# Front threshold of a fully depleted p-channel film

## Problem

**Lecturer:** A p-channel transistor has an n-type film between a front gate oxide and a buried oxide. The data are these.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 300 K | given |
| Donor density | $N_D$ | 10¹⁷ cm⁻³ | given |
| Film thickness | $t_{si}$ | 40 nm | given |
| Front oxide thickness | $t_{ox}$ | 5 nm | given |
| Buried oxide thickness | $t_{box}$ | 100 nm | given |
| Back-gate voltage for part (c) | $V_{Gb}$ | 2 V | given |
| Relative permittivity, film | $\kappa_{si}$ | 12 | assumed |
| Relative permittivity, both oxides | $\kappa_{ox}$ | 4 | assumed |
| Intrinsic density | $n_i$ | 10¹⁰ cm⁻³ | assumed |
| Front flat-band voltage | $V_{FBf}$ | 0.5 V | assumed |
| Back flat-band voltage | $V_{FBb}$ | 0.2 V | assumed |

Find:

(a) the front threshold with the back surface inverted and with it accumulated;

(b) the back-gate interval between these two plateaus;

(c) the front threshold at the back-gate voltage in the table.

The channel is long, so the potential depends on depth alone. The source is grounded and the drain voltage tends to zero. All donors are ionised, carriers follow Boltzmann statistics, the oxides hold no charge, and the back gate is an equipotential. The results belong to this model device.

## Solution

**Student:** Which potential is zero, and what counts as threshold?

**Lecturer:** Let $\psi=0$ where the electron density equals $N_D$. The hole density is then

$$p=\frac{n_i^2}{N_D}\,e^{-q\psi/k_BT}.$$

It reaches $N_D$ at $\psi=-2\phi_F$, with

$$\phi_F=\frac{k_BT}{q}\ln\frac{N_D}{n_i}.$$

We define front threshold by $\psi_f=-2\phi_F$ at the front surface, with the front hole sheet charge set to zero. For our data $\phi_F$ = 0.4167 V, so $2\phi_F$ = 0.8334 V.

At the back surface we use the same idealisation. Between the two limits $-2\phi_F<\psi_b<0$ there is no sheet charge. In inversion $\psi_b$ is pinned at $-2\phi_F$, and in accumulation it is pinned at 0.

**Student:** You are about to treat the whole film as depleted. Why should I accept that? With an accumulated back surface, there could be a neutral layer in the middle.

**Lecturer:** Let us solve for the potential and test it. Put $x=0$ at the front surface and $x=t_{si}$ at the back, and write $\varepsilon_{si}=\kappa_{si}\varepsilon_0$. With donor charge alone, Poisson's equation is $\psi''=-qN_D/\varepsilon_{si}$. Two integrations and the two surface values give

$$\psi(x)=\psi_f+(\psi_b-\psi_f)\frac{x}{t_{si}}+\frac{qN_D}{2\varepsilon_{si}}\,x\,(t_{si}-x).$$

Take $\psi_f=-2\phi_F$ and $\psi_b=0$. The slope at the back is

$$\psi'(t_{si})=\frac{2\phi_F}{t_{si}}-\frac{qN_Dt_{si}}{2\varepsilon_{si}}.$$

It is positive if $qN_Dt_{si}^2/(2\varepsilon_{si})<2\phi_F$. The left side is 0.1206 V and the right side is 0.8334 V, so the condition holds. Since $\psi''<0$, the slope is larger still at smaller $x$. The potential therefore rises all the way from $-2\phi_F$ to 0, and no neutral layer fits inside.

**Student:** That covers one back-surface potential. What about the others?

**Lecturer:** Lowering $\psi_b$ by some amount lowers $\psi(x)$ by $x/t_{si}$ times that amount. The potential inside the film thus stays below zero for every $\psi_b$ between the limits.

### The front-gate equation

**Student:** Now the gate. Can I write the oxide drop as the full donor charge divided by the oxide capacitance?

**Lecturer:** No, because the field at the front surface also depends on the potential difference between the two film surfaces. Define capacitances per area

$$C_{si}=\frac{\varepsilon_{si}}{t_{si}},\qquad C_{ox}=\frac{\kappa_{ox}\varepsilon_0}{t_{ox}},\qquad C_{box}=\frac{\kappa_{ox}\varepsilon_0}{t_{box}},$$

and the donor charge per area $Q_d=qN_Dt_{si}$, which is positive. The field is $E=-\psi'$, counted positive from front to back. At the front surface

$$\varepsilon_{si}E(0)=C_{si}(\psi_f-\psi_b)-\frac{Q_d}{2}.$$

Without a front sheet charge, the displacement is continuous across the surface. The voltage from gate to film across the front oxide is then $\varepsilon_{si}E(0)/C_{ox}$, and

$$V_{Gf}-V_{FBf}=\psi_f+\frac{C_{si}}{C_{ox}}(\psi_f-\psi_b)-\frac{Q_d}{2C_{ox}}.$$

Setting $\psi_f=-2\phi_F$ gives the front threshold:

$$V_{Tf}=V_{FBf}-2\phi_F-\frac{Q_d}{2C_{ox}}-\frac{C_{si}}{C_{ox}}\,(2\phi_F+\psi_b).$$

**Student:** The back-gate voltage is missing from that.

**Lecturer:** It acts through $\psi_b$. Once $\psi_b$ is pinned, $V_{Tf}$ stops changing, and that is a plateau. The two pinned values give

$$V_{Tf}^{inv}=V_{FBf}-2\phi_F-\frac{Q_d}{2C_{ox}},\qquad
V_{Tf}^{acc}=V_{Tf}^{inv}-2\phi_F\frac{C_{si}}{C_{ox}}.$$

### Part (a): the plateaus

**Lecturer:** The numbers below are computed unrounded and then rounded for print.

- $C_{si}$ = 0.00266 F/m²
- $C_{ox}$ = 0.00708 F/m²
- $C_{box}$ = 3.54 × 10⁻⁴ F/m²
- $Q_d$ = 6.41 × 10⁻⁴ C/m²

A charge per area divided by a capacitance per area has the unit C/F = V. Hence $Q_d/(2C_{ox})$ = 0.0452 V. With the back surface inverted,

$V_{Tf}^{inv}$ = 0.5 V − 0.8334 V − 0.0452 V = **-0.3786 V**.

The ratio $C_{si}/C_{ox}$ is 0.375, so the plateaus differ by

$2\phi_F C_{si}/C_{ox}$ = 0.8334 V × 0.375 = 0.3125 V.

With the back surface accumulated, $V_{Tf}^{acc}$ = **-0.6911 V**.

**Student:** I expected accumulation to raise the threshold. You have lowered it.

**Lecturer:** Both thresholds are negative. Accumulation makes the signed voltage more negative and raises its magnitude by $2\phi_FC_{si}/C_{ox}$. The back surface then sits at 0 instead of $-2\phi_F$, and it pulls the front surface up through $C_{si}$. The front gate must go further negative to hold $\psi_f=-2\phi_F$.

**Student:** With the back inverted, holes already connect source and drain. How can there still be a threshold?

**Lecturer:** $V_{Tf}$ marks the onset of the front channel, by our definition through $\psi_f$. It does not mark the onset of the total current, to which the back channel contributes as well.

### Part (b): the back-gate interval

**Student:** The back-surface potential moves by $2\phi_F$ between the plateaus. Isn't that the back-gate interval?

**Lecturer:** It would be if the voltage across the buried oxide stayed fixed. Let us calculate that voltage. At the back surface

$$\varepsilon_{si}E(t_{si})=C_{si}(\psi_f-\psi_b)+\frac{Q_d}{2}.$$

Let $Q_b$ be the carrier sheet charge there. Gauss's law gives the displacement in the buried oxide as $\varepsilon_{si}E(t_{si})+Q_b$. The potential falls from film to back gate by this displacement divided by $C_{box}$, so

$$V_{Gb}-V_{FBb}=\psi_b-\frac{1}{C_{box}}\left[C_{si}(\psi_f-\psi_b)+\frac{Q_d}{2}+Q_b\right].$$

At front threshold, and with $Q_b=0$, this becomes

$$V_{Gb}=V_{FBb}+\left(1+\frac{C_{si}}{C_{box}}\right)\psi_b+2\phi_F\frac{C_{si}}{C_{box}}-\frac{Q_d}{2C_{box}}.$$

The edges of the interval follow from $\psi_b=-2\phi_F$ and $\psi_b=0$:

$$V_{Gb}^{inv}=V_{FBb}-2\phi_F-\frac{Q_d}{2C_{box}},\qquad
V_{Gb}^{acc}=V_{FBb}+2\phi_F\frac{C_{si}}{C_{box}}-\frac{Q_d}{2C_{box}}.$$

Their difference is the transition width:

$$\Delta V_{Gb}=V_{Gb}^{acc}-V_{Gb}^{inv}=2\phi_F\left(1+\frac{C_{si}}{C_{box}}\right).$$

The first term moves the back surface. The second changes the voltage across the buried oxide, because the field in the film changes as well.

With $C_{si}/C_{box}$ = 7.50 and $Q_d/(2C_{box})$ = 0.9048 V, the edges are

- $V_{Gb}^{inv}$ = -1.5381 V,
- $V_{Gb}^{acc}$ = 5.5455 V.

The interval is

$\Delta V_{Gb}$ = 0.8334 V × (1 + 7.50) = **7.0836 V**.

**Student:** The donor charge has vanished from the width. Does doping no longer matter?

**Lecturer:** $Q_d$ shifts both edges equally and cancels in their difference. Doping still enters the width through $\phi_F$.

**Student:** And what happens to the extra back-gate voltage beyond an edge?

**Lecturer:** Put the pinned values into the equation with $Q_b$. Above the accumulation edge, $Q_b=-C_{box}(V_{Gb}-V_{Gb}^{acc})$, which is negative and consists of electrons. Below the inversion edge, $Q_b=C_{box}(V_{Gb}^{inv}-V_{Gb})$, which is positive and consists of holes. The extra voltage falls across the buried oxide, the sheet charge balances the added gate charge, and the front threshold stays on its plateau.

The front threshold falls along a straight line between two flat plateaus, and the bends lie at the edges $V_{Gb}^{inv}$ and $V_{Gb}^{acc}$. Plotted is $V_{Tf}$ against $V_{Gb}$ at $T$ = 300 K and $N_D$ = 10¹⁷ cm⁻³, with the film 40 nm, the front oxide 5 nm and the buried oxide 100 nm thick.

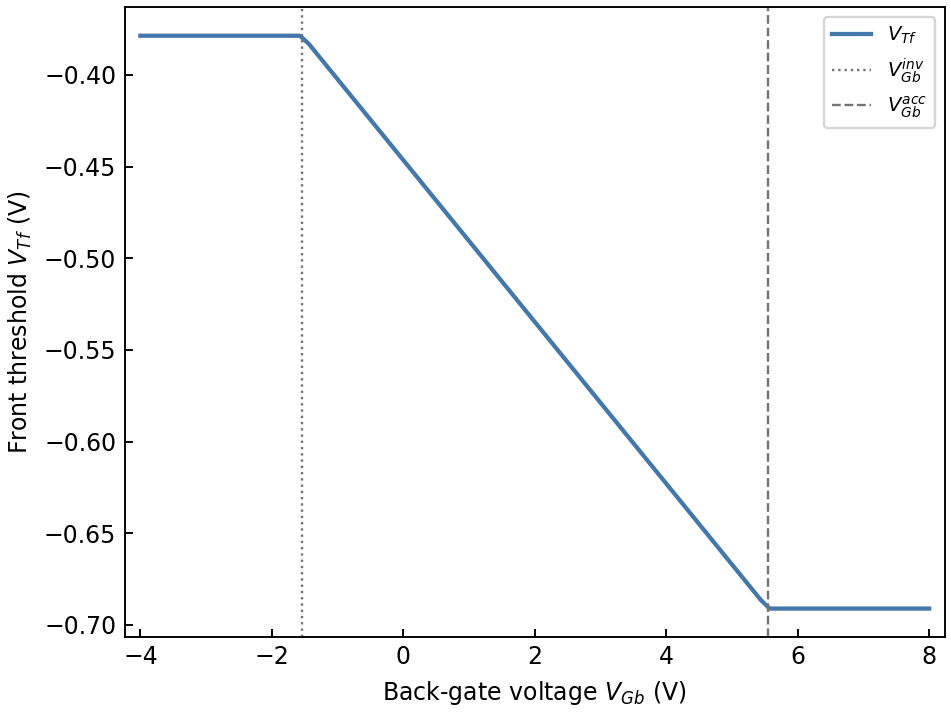

### Part (c): a point on the slope

**Student:** The requested 2 V lies between the edges. May I use a slope of $-C_{box}/C_{ox}$?

**Lecturer:** That leaves out the film. Both $V_{Tf}$ and $V_{Gb}$ are linear in $\psi_b$, so dividing their coefficients gives

$$\frac{dV_{Tf}}{dV_{Gb}}=-\frac{C_{si}/C_{ox}}{1+C_{si}/C_{box}}=-\frac{C_{si}C_{box}}{C_{ox}(C_{si}+C_{box})}.$$

The film and the buried oxide act in series. The slope is −0.0441 V/V, whereas your expression would give −0.0500 V/V.

Starting from the accumulation edge,

$$V_{Tf}=V_{Tf}^{acc}+\frac{dV_{Tf}}{dV_{Gb}}\,(V_{Gb}-V_{Gb}^{acc}).$$

The bracket is -3.5455 V, and the result is $V_{Tf}$ = **-0.5347 V**.

**Student:** Can I check that without repeating the derivation?

**Lecturer:** Use charge neutrality. First find the back-surface potential:

$$\psi_b=\frac{V_{Gb}-V_{Gb}^{acc}}{1+C_{si}/C_{box}}.$$

This is -0.4171 V. Each gate's charge per area is its oxide capacitance times its oxide voltage:

- front gate: $C_{ox}(V_{Tf}-V_{FBf}+2\phi_F)$ = −0.001426 C/m²;
- back gate: $C_{box}(V_{Gb}-V_{FBb}-\psi_b)$ = 7.852 × 10⁻⁴ C/m².

Their sum is −6.409 × 10⁻⁴ C/m². The donors contribute 6.409 × 10⁻⁴ C/m², and the total is zero.

## Answers

| Quantity | Value |
|---|---|
| Front threshold, back inverted | -0.379 V |
| Front threshold, back accumulated | -0.691 V |
| Increase in threshold magnitude | 0.313 V |
| Back-gate transition width | 7.084 V |
| Front threshold at $V_{Gb}$ = 2 V | -0.535 V |